# Ladder summation and the Cooper logarithm

## Model and conventions

Spin-1/2 fermions occupy a volume $\mathcal V$. Their energies $\xi_k=\xi_{-k}$ are measured from the chemical potential. With the pair operator $B_k=c_{-k\downarrow}c_{k\uparrow}$,

$$H=\sum_{k\sigma}\xi_k\,c^\dagger_{k\sigma}c_{k\sigma}-\frac{V}{\mathcal V}{\sum_{k,k'}}'B_k^\dagger B_{k'}. \tag{1}$$

Premises:

- Primed sums run over the shell $|\xi_k|<W$, with cutoff $W\equiv\hbar\omega_D$. Inside the shell the interaction is constant and instantaneous. Unless stated otherwise $V>0$, an attraction.
- $N_0$ is the density of states **per spin** and per volume, constant in the shell: $\mathcal V^{-1}\sum_k'\to N_0\int_{-W}^{W}d\xi$. The dimensionless coupling is $g=N_0V$.
- A pair has zero total momentum and complex energy $z=\hbar\Omega$. Time dependence is $e^{-izt/\hbar}$.
- Propagators are those of the free normal state, $G(k,i\epsilon_n)=1/(i\epsilon_n-\xi_k)$, with Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$. Pair energies are $\nu_m=2m\pi k_BT$.
- The vertex $\Gamma$ is the sum of the particle-particle ladder diagrams, normalised so that its first-order term is $-V$.

Notation: $f(\xi)$ is the Fermi function, $\psi$ the digamma function, and $\gamma$ = 0.5772 Euler's constant. The partial-fraction expansion of the hyperbolic tangent is used in the form

$$\frac{\tanh(\xi/2k_BT)}{\xi}=4k_BT\sum_{n\ge0}\frac{1}{\xi^2+\epsilon_n^2}. \tag{2}$$

## Problem 1. The pair propagator

Between two rungs of the ladder, a pair propagates with

$$P_k(i\nu_m)=k_BT\sum_nG(k,i\epsilon_n)\,G(-k,i\nu_m-i\epsilon_n).$$

Do the sum. Write the pair susceptibility $\Pi=\mathcal V^{-1}\sum_k'P_k$ as an integral over positive $\xi$.

**Solution.** Split the product:

$$\frac{1}{(i\epsilon_n-\xi)(i\nu_m-i\epsilon_n-\xi)}=\frac{1}{i\nu_m-2\xi}\left[\frac{1}{i\epsilon_n-\xi}+\frac{1}{i\nu_m-i\epsilon_n-\xi}\right].$$

Combine the terms with $\epsilon_n$ and $-\epsilon_n$ and use (2):

$$k_BT\sum_n\frac{1}{i\epsilon_n-\xi}=-\frac12\tanh\frac{\xi}{2k_BT}.$$

The difference $\nu_m-\epsilon_n$ is again a fermionic Matsubara energy, so the second term in the bracket gives the same. Continue $i\nu_m\to z$:

$$P_k(z)=\frac{\tanh(\xi_k/2k_BT)}{2\xi_k-z}. \tag{3}$$

The numerator is $1-2f=(1-f)^2-f^2$: the probability that both states are empty minus the probability that both are filled. Particle pairs and hole pairs thus both contribute. Fold the range $\xi<0$ onto $\xi>0$ and use $1/(2\xi-z)+1/(2\xi+z)=4\xi/(4\xi^2-z^2)$:

$$\Pi(z,T)=N_0\int_0^Wd\xi\,\frac{4\xi\,\tanh(\xi/2k_BT)}{4\xi^2-z^2}. \tag{4}$$

This function is even in $z$ and analytic off the real axis.

## Problem 2. Summing the ladder

Each rung carries a factor $-V$ and each intermediate pair a factor $-P_p$, so the ladder obeys

$$\Gamma_{kk'}=-V+\frac{V}{\mathcal V}{\sum_p}'P_p\,\Gamma_{pk'}.$$

Solve for $\Gamma$. Check the sign against second-order perturbation theory and find where the series in $V$ converges.

**Solution.** The right side does not depend on $k$, so neither does $\Gamma_{kk'}$. It comes out of the sum, which leaves $\Gamma=-V+V\Pi\,\Gamma$ for every $k'$. Hence

$$\boxed{\Gamma(z,T)=-\frac{V}{1-V\Pi(z,T)}} \tag{5}$$

Iteration gives the individual diagrams:

$$\Gamma=-V-V^2\Pi-V^3\Pi^2-\dots$$

For empty intermediate states ($f=0$) the second term is $(V^2/\mathcal V)\sum_p'1/(z-2\xi_p)$. This is a squared matrix element over the initial minus the intermediate energy, as second-order perturbation theory requires.

The geometric series converges for $|V\Pi|<1$. By (4), $\Pi\to0$ for $|z|\to\infty$, so it converges at large $|z|$. Equation (5) is its analytic continuation to the rest of the upper half-plane.

## Problem 3. The Cooper logarithm

Evaluate $\Pi(0,T)$ for $k_BT\ll W$, including the constant under the logarithm. Bound the remainder.

**Solution.** Put $x=\xi/2k_BT$ and $X=W/2k_BT$ in (4), and integrate by parts:

$$\frac{\Pi(0,T)}{N_0}=I(X)\equiv\int_0^X\frac{\tanh x}{x}\,dx=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx.$$

The last integral converges as $X\to\infty$. Its limit is $M'(0)$, where

$$M(s)=\int_0^\infty\frac{x^s\,dx}{\cosh^2x}=2^{1-s}\,s!\,\left(1-2^{1-s}\right)\zeta(s).$$

Here $s!$ is the factorial of real argument and $\zeta$ the Riemann zeta function. The closed form follows for $s>1$ by integrating $\cosh^{-2}x=4\sum_{n\ge1}(-1)^{n-1}n\,e^{-2nx}$ term by term. It extends to $s>-1$ by analytic continuation.

With $\zeta(0)=-1/2$ and $\zeta'(0)/\zeta(0)=\ln2\pi$, one has $M(0)=1$, and the logarithmic derivative gives

$$M'(0)=-\ln2-\gamma-2\ln2+\ln2\pi=\ln\frac{\pi}{4}-\gamma.$$

So $I(X)-\ln X$ tends to $\ln(4e^\gamma/\pi)$. Its derivative is $(\tanh X-1)/X$. Integrating back from infinity,

$$I(X)=\ln\frac{4e^\gamma X}{\pi}+r(X),\qquad r(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx.$$

Since $0<1-\tanh x<2e^{-2x}$,

$$0<r(X)<\frac{e^{-2X}}{X}. \tag{6}$$

For $k_BT\ll W$ the remainder is therefore exponentially small, and

$$\boxed{\Pi(0,T)=N_0\ln\frac{2e^\gamma\hbar\omega_D}{\pi k_BT}} \tag{7}$$

The logarithm comes from the range $k_BT\ll\xi\ll W$, where the integrand of (4) is $1/\xi$. Each factor $e$ in energy adds $N_0$ to $\Pi$.

## Problem 4. The transition temperature

Show that the static vertex $\Gamma(0,T)$ diverges at one temperature $T_c$ for any $g>0$. Find $T_c$ for $g\ll1$, and express the vertex through it.

**Solution.** $I(X)$ rises monotonically from $0$ to $\infty$. The condition $gI(X_c)=1$ thus has one root, $X_c=W/2k_BT_c$.

From $\tanh x<x$ follows $I(X)<X$, and so $X_c>1/g$. Weak coupling therefore implies $X_c\gg1$, where (7) holds:

$$k_BT_c=\frac{2e^\gamma}{\pi}\,\hbar\omega_D\,e^{-1/g},\qquad g\ll1. \tag{8}$$

The prefactor $2e^\gamma/\pi$ equals 1.134. Keeping the remainder would multiply (8) by $e^{r(X_c)}$.

Use (8) to eliminate $g$. For $k_BT\ll W$, $1/g-\Pi(0,T)/N_0=\ln(T/T_c)$, so

$$N_0\Gamma(0,T)=-\frac{1}{\ln(T/T_c)}. \tag{9}$$

Three consequences:

- Above $T_c$ the vertex is attractive and grows on cooling. It diverges as $N_0\Gamma\simeq-T_c/(T-T_c)$.
- Below $T_c$, $V\Pi(0,T)>1$ and the static series of Problem 2 diverges.
- All derivatives of $e^{-1/g}$ vanish as $g\to0^+$. No finite power series in $g$ reproduces (8).

## Problem 5. Poles as growing modes

(a) Derive the equation of motion of the pair amplitude $b_k=\langle B_k\rangle$, linearised about the normal state by replacing occupation numbers with their thermal means. Relate its solutions to the poles of $\Gamma$.

(b) Locate all poles of $\Gamma$ in the upper half-plane.

**Solution.** (a) The fermion algebra gives

$$[B_k,B_{k'}^\dagger]=\delta_{kk'}\,(1-n_{k\uparrow}-n_{-k\downarrow}),$$

with $n_{k\sigma}=c^\dagger_{k\sigma}c_{k\sigma}$. The kinetic term of (1) contributes $2\xi_kB_k$ to $[B_k,H]$. Replace the bracket by its mean $1-2f(\xi_k)$ in the Heisenberg equation:

$$i\hbar\,\dot b_k=2\xi_kb_k-\tanh\frac{\xi_k}{2k_BT}\,D,\qquad D=\frac{V}{\mathcal V}{\sum_p}'b_p.$$

Insert $b_k\propto e^{-izt/\hbar}$ with $z$ off the real axis. Then $b_k=P_k(z)D$, with the $P_k$ of (3). Summation over $k$ gives

$$\left[1-V\Pi(z,T)\right]D=0.$$

A mode with $D\ne0$ exists where (5) has a pole. If $\operatorname{Im}z>0$, its amplitude grows as $e^{t\operatorname{Im}z/\hbar}$, and the normal state is unstable.

(b) A pole needs $\Pi=1/V$, a real number. From (4),

$$\operatorname{Im}\Pi=N_0\operatorname{Im}(z^2)\int_0^Wd\xi\,\frac{4\xi\,\tanh(\xi/2k_BT)}{|4\xi^2-z^2|^2}.$$

The integral is positive, so $\operatorname{Im}(z^2)=2\operatorname{Re}z\,\operatorname{Im}z$ must vanish. In the upper half-plane this forces $z=iy$ with $y>0$: the mode grows without oscillating. On that axis

$$\Pi(iy,T)=N_0\int_0^Wd\xi\,\frac{4\xi\,\tanh(\xi/2k_BT)}{4\xi^2+y^2}. \tag{10}$$

This decreases monotonically in $y$, from $\Pi(0,T)$ to zero. It passes through $1/V$ if and only if $V\Pi(0,T)>1$.

Result: the upper half-plane holds one pole for $T<T_c$ and none for $T>T_c$. For a repulsion, $V<0$, the positive function (10) cannot equal $1/V$, and there is no such pole at any temperature.

## Problem 6. The pole at zero temperature

(a) Find $\Pi(z,0)$ and the pole $z=iy_0$.

(b) Repeat with the hole pairs removed, so that the filled Fermi sea does nothing but block states.

(c) Compare $y_0$ with $k_BT_c$ and with the gap $\Delta_0$ of the BCS ground state of (1).

**Solution.** (a) At $T=0$ the hyperbolic tangent in (4) is $1$. The integrand is the derivative of $\frac12\ln(4\xi^2-z^2)$, so

$$\Pi(z,0)=\frac{N_0}{2}\ln\left(1-\frac{4W^2}{z^2}\right), \tag{11}$$

on the principal branch, which is real and positive for $z=iy$. For $y\ll W$ it reduces to $N_0\ln(2W/y)$. This is the Cooper logarithm again, now cut off by the pair energy in place of the temperature.

The pole condition reads $1+4W^2/y_0^2=e^{2/g}$, so

$$y_0=\frac{2W}{\sqrt{e^{2/g}-1}}. \tag{12}$$

For $g\ll1$,

$$\boxed{\hbar\Omega=iy_0\simeq2i\,\hbar\omega_D\,e^{-1/N_0V}} \tag{13}$$

Equation (12) is (13) times the factor $(1-e^{-2/g})^{-1/2}$. The pair amplitude grows by a factor $e$ in the time $\tau_0=\hbar/y_0$.

(b) Keep the states with $\xi>0$ in (3) and put $z=-E$ with $E>0$:

$$\Pi_+=N_0\int_0^W\frac{d\xi}{2\xi+E}=\frac{N_0}{2}\ln\left(1+\frac{2W}{E}\right).$$

The condition $V\Pi_+=1$ gives a pole on the real axis. It is a bound pair with binding energy

$$E_C=\frac{2W}{e^{2/g}-1}\simeq2We^{-2/g}. \tag{14}$$

The hole pairs thus have two effects. They double the coefficient of the logarithm, which turns $e^{-2/g}$ into $e^{-1/g}$. They also make $\Pi$ even in $z$, and the pole then lies on the imaginary axis.

(c) The mean-field BCS gap equation for (1) at $T=0$ is

$$1=g\int_0^W\frac{d\xi}{\sqrt{\xi^2+\Delta_0^2}}=g\,\operatorname{arsinh}\frac{W}{\Delta_0}.$$

Therefore

$$\Delta_0=\frac{W}{\sinh(1/g)},\qquad\frac{y_0}{\Delta_0}=\sqrt{1-e^{-2/g}}. \tag{15}$$

For $g\ll1$ the growth rate of the instability, times $\hbar$, equals the ground-state gap. Dividing (13) by (8) removes both $g$ and $W$:

$$y_0\simeq\Delta_0\simeq\pi e^{-\gamma}k_BT_c. \tag{16}$$

The ratio $\pi e^{-\gamma}$ equals 1.764.

## Problem 7. The pole between zero temperature and the transition

For $y,\,k_BT\ll W$, find the equation for the pole $z=iy(T)$. Solve it near $T_c$ and for $T\to0$.

**Solution.** Subtract (10) from its value at $y=0$ and write $a=y/2$:

$$\frac{\Pi(0,T)-\Pi(iy,T)}{N_0}=\int_0^Wd\xi\,\frac{\tanh(\xi/2k_BT)}{\xi}\,\frac{a^2}{\xi^2+a^2}.$$

The integrand is below $a^2/\xi^3$, so extending the range to infinity adds less than $y^2/8W^2$. Insert (2) and use

$$\int_0^\infty\frac{a^2\,d\xi}{(\xi^2+\epsilon_n^2)(\xi^2+a^2)}=\frac{\pi}{2}\left(\frac{1}{\epsilon_n}-\frac{1}{\epsilon_n+a}\right).$$

With $u=y/4\pi k_BT$ the difference becomes

$$\sum_{n\ge0}\left(\frac{1}{n+\frac12}-\frac{1}{n+\frac12+u}\right)=\psi\left(\tfrac12+u\right)-\psi\left(\tfrac12\right).$$

At the pole $\Pi(iy,T)/N_0=1/g$. By (7) and (8), $\Pi(0,T)/N_0-1/g=\ln(T_c/T)$. Hence

$$\ln\frac{T_c}{T}=\psi\left(\frac12+\frac{y}{4\pi k_BT}\right)-\psi\left(\frac12\right). \tag{17}$$

*Near $T_c$.* Here $u\ll1$. With $\psi'(1/2)=\pi^2/2$ the right side is $\pi y/8k_BT$. To first order in $T_c-T$,

$$y\simeq\frac{8}{\pi}\,k_B(T_c-T). \tag{18}$$

The pole enters the upper half-plane through the origin. The divergence of the static vertex (9) is this passage.

*For $T\to0$.* Here $u\gg1$ and $\psi(\frac12+u)\to\ln u$. With $\psi(1/2)=-\gamma-2\ln2$ the right side is $\ln(e^\gamma y/\pi k_BT)$. The temperature cancels, leaving $y=\pi e^{-\gamma}k_BT_c$, in agreement with (16).

## Problem 8. The ladder as a flow of the coupling

Lower the cutoff from $W$ to $\Lambda=We^{-l}$, and adjust the interaction to $V_\Lambda$ so that $\Gamma(iy,T)$ stays the same. Derive the flow of $g(l)=N_0V_\Lambda$, starting from $g(0)=g$. Recover (8) and (13) from it.

**Solution.** Split (10) into $\Pi_<$, from $\xi<\Lambda$, and $\Pi_>$, from $\Lambda<\xi<W$. By (5),

$$-\frac1\Gamma=\frac1V-\Pi_>-\Pi_<.$$

The model with the lower cutoff has $-1/\Gamma=1/V_\Lambda-\Pi_<$. The two agree if

$$\frac{1}{g(l)}=\frac1g-\int_\Lambda^Wd\xi\,\frac{4\xi\,\tanh(\xi/2k_BT)}{4\xi^2+y^2}.$$

Differentiate, using $d\Lambda/dl=-\Lambda$:

$$\frac{dg(l)}{dl}=g(l)^2\,\frac{4\Lambda^2}{4\Lambda^2+y^2}\,\tanh\frac{\Lambda}{2k_BT}. \tag{19}$$

For $\Lambda\gg y,\,k_BT$ the last two factors tend to $1$:

$$\boxed{\frac{dg(l)}{dl}=g(l)^2},\qquad g(l)=\frac{g}{1-gl}. \tag{20}$$

The expansion $g(l)=g+g^2l+g^3l^2+\dots$ is the ladder series for $-N_0\Gamma$, term by term, with $l$ in place of $\Pi/N_0$.

The solution (20) diverges at $l_*=1/g$, that is, at the energy

$$\Lambda_*=We^{-1/g}=\Lambda\,e^{-1/g(l)}. \tag{21}$$

The second form follows from $1/g(l)=1/g-l$. All pairs $(\Lambda,g(l))$ on one trajectory share the same $\Lambda_*$.

Once $\Lambda$ drops below $y$ or $k_BT$, the extra factors in (19) stop the flow. Their integral over all $l$ is $\Pi/N_0$. So $-N_0\Gamma$ equals the solution (20) taken at an effective end point, which (7) and (11) supply:

$$l_T=\ln\frac{2e^\gamma W}{\pi k_BT}\quad(y=0),\qquad l_y=\ln\frac{2W}{y}\quad(T=0).$$

Setting each equal to $l_*$ gives

$$k_BT_c=\frac{2e^\gamma}{\pi}\Lambda_*,\qquad y_0\simeq2\Lambda_*.$$

These are (8) and (13). The divergence of the static vertex, the upper half-plane pole and the divergence of the running coupling are one condition, $1=V\Pi$, and involve one scale.

For a repulsion, $g=-\mu$ with $\mu>0$, the same solution reads $g(l)=-\mu/(1+\mu l)$. It decays to zero without a divergence, in agreement with Problem 5(b).

## Problem 9. A model of aluminium

Identify the cutoff with the Debye energy, $W=k_B\Theta_D$. For Al take $\Theta_D$ = 428 K (compiled value, listed by Wikipedia). Assume the coupling $g=N_0V$ = 0.18. The results rest on this assumed parameter and are the model's.

(a) Find $\Lambda_*$ and $T_c$, and the sensitivity of $T_c$ to $g$.

(b) Follow the static vertex on cooling.

(c) Find the pole at $T=0$ and its growth time. Compare with $\Delta_0$ and $E_C$.

(d) Follow the pole up to $T_c$.

(e) Lower the cutoff to $W/10$ and recompute the pole.

**Solution.** (a) The cutoff is $W$ = 36.9 meV. The flow diverges at $l_*$ = 5.56, so (21) gives $\Lambda_*$ = 0.143 meV. From (8),

$T_c$ = **1.88 K**.

Then $X_c$ = 114, and the bound (6) on the remainder is 7.4 × 10⁻¹⁰². The premise $k_BT_c\ll W$ of (7) is met.

By (8), $d\ln T_c/d\ln g=1/g$. A small relative change of the assumed coupling is magnified 5.56 times in $T_c$, and likewise in $\Lambda_*$.

(b) In the table, $I(X)$ is integrated numerically and inserted in (5), which gives $-N_0\Gamma=g/(1-gI)$. The other two columns use the logarithm.

| $T$ (K) | $I(X)$ | $\Pi/N_0$ from (7) | $-N_0\Gamma$ from (5) | $-N_0\Gamma$ from (9) |
|---|---|---|---|---|
| 200 | 0.9622 | 0.8864 | 0.218 | 0.214 |
| 50 | 2.273 | 2.273 | 0.305 | 0.305 |
| 10 | 3.882 | 3.882 | 0.598 | 0.598 |
| 2 | 5.492 | 5.492 | 15.6 | 15.6 |

In the first row the remainder is $r$ = 0.076, below its bound of 0.11. In the last row the ladder has enhanced the bare attraction by a factor of 86.9.

(c) From (12) the pole is at $\hbar\Omega=iy_0$ with

$y_0$ = **0.285 meV**, and $\tau_0=\hbar/y_0$ = **2.31 ps**.

This exceeds the weak-coupling value (13) by the fraction 7.5 × 10⁻⁶. Equation (15) gives $\Delta_0$ = 0.285 meV, and the ratio $y_0/k_BT_c$ is 1.764, as in (16).

Without hole pairs, (14) gives $E_C$ = 0.00110 meV, smaller than $y_0$ by a factor of 259.

(d) Solve (17) numerically and compare with the linear law (18):

| $T/T_c$ | $y$ from (17) (meV) | $y$ from (18) (meV) | $\hbar/y$ from (17) (ps) |
|---|---|---|---|
| 0.25 | 0.254 | 0.309 | 2.59 |
| 0.5 | 0.185 | 0.206 | 3.55 |
| 0.75 | 0.0985 | 0.103 | 6.68 |
| 0.95 | 0.0204 | 0.0206 | 32.2 |

The pole moves down the imaginary axis on warming. By (18) the growth time diverges as $\pi\hbar/[8k_B(T_c-T)]$.

The height $y$ of the pole on the imaginary axis is plotted against $T/T_c$ for $g$ = 0.18 and $W$ = 36.9 meV, which give $T_c$ = 1.88 K. The solution of (17) leaves $y_0$ = 0.285 meV with zero slope and falls to zero at $T_c$. The linear law (18) is its tangent there and overestimates the growth rate at all lower temperatures.

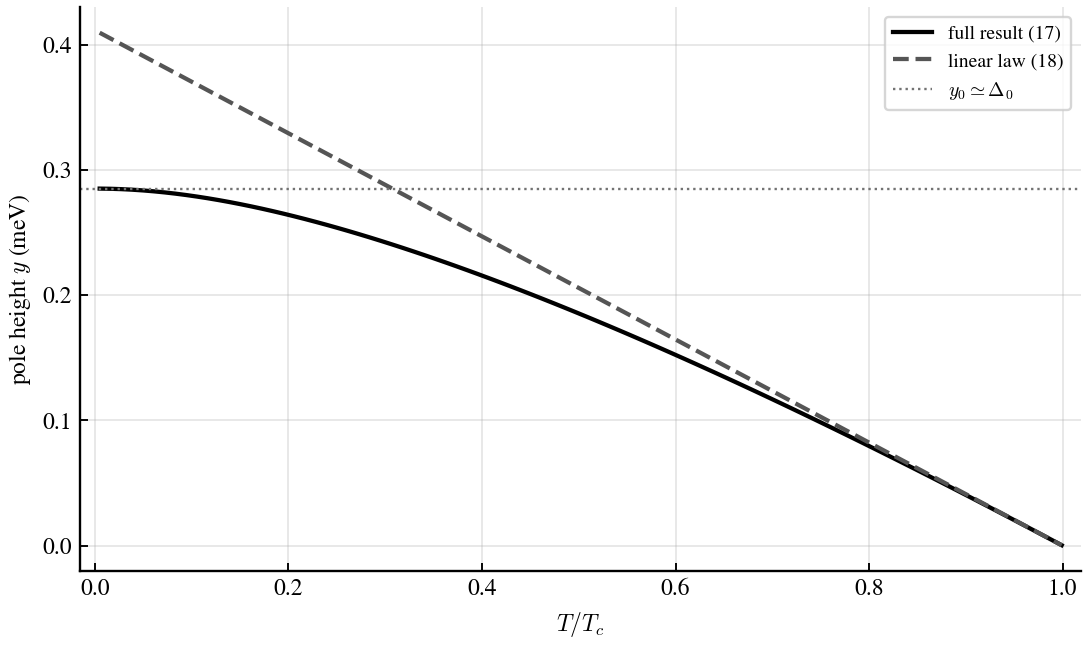

(e) At $\Lambda=W/10$ = 3.69 meV, $l=\ln10$, and (20) gives $g(l)$ = 0.307. By (21) the scale $\Lambda_*$ is unchanged, and so are the weak-coupling results (8) and (13).

Inserting $\Lambda$ and $g(l)$ in (12) gives a pole at $y$ = 0.2854 meV, against 0.2852 meV with the original cutoff. The relative difference, 7.4 × 10⁻⁴, comes from the factor $4\Lambda^2/(4\Lambda^2+y^2)$ that was set to $1$ in passing from (19) to (20).